# Why carbon keeps its ¹S term above ¹D

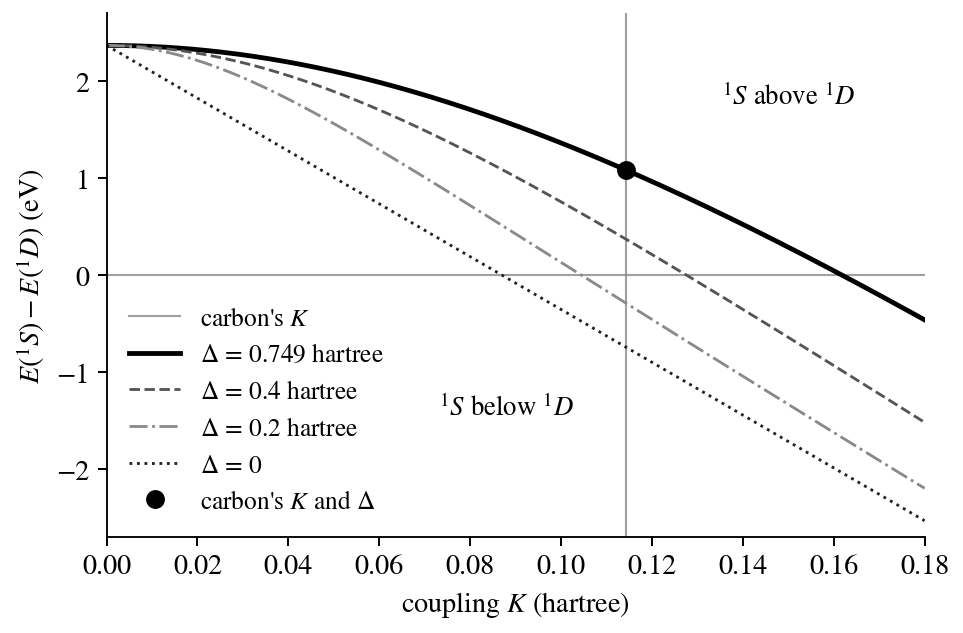

Start at the left edge, where all four curves meet. Carbon has two 2p electrons outside closed shells, and their repulsion alone puts the singlet term $^1S$ above the singlet term $^1D$ by the height you see there.

Now let the configuration $2s^22p^2$ mix with $2p^4$: the two s electrons move into the p shell as a pair. $K$ is the strength of that coupling, and $\Delta$ is the energy separating the two configurations. Mixing pushes both terms down, but $^1S$ further. In $^1D$, with one electron in $p_x$ and one in $p_y$, only $p_z$ has room for the new pair. In $^1S$, every final arrangement is reached by two routes that add in phase, so the coupling is $2K$ instead of $K$.

## What the gap does

Follow the dotted line, where $\Delta=0$. The terms drop by $2K$ and $K$, so their interval shrinks by exactly $K$. Read where this line meets zero, multiply by 27.2 eV per hartree, and you recover the height at the left edge.

The solid curve leaves that same height almost flat. With a large gap, the drops are about $4K^2/\Delta$ and $K^2/\Delta$. The advantage of $^1S$ has risen from twofold to fourfold, yet the interval closes more slowly, because both drops are now small. Their difference, $3K^2/\Delta$, starts quadratically.

## How safe is the order?

Go down the vertical line, which marks carbon's calculated $K$. The repulsion between the p electrons is held fixed, so only the gap changes from curve to curve. The dashed curve passes about 0.4 eV above zero, the dash-dotted one about 0.3 eV below. Interpolating between their gaps, the order flips near

$$\Delta \approx 0.2+0.2\times\frac{0.3}{0.7}\approx 0.29\ \text{hartree}.$$

Carbon's own gap is 0.749 hartree, more than twice that. So in this two-configuration model $^1S$ stays on top because promoting the s pair is expensive, even though the coupling is strong enough to reverse the order if the gap were small.

The order survives, but the interval pays for it. Compare the black dot with the left edge: more than half of the original height is gone. The measured interval is roughly 1.4 eV, above the dot, so this one admixture takes away too much. Configurations beyond these two are needed for the size of the interval.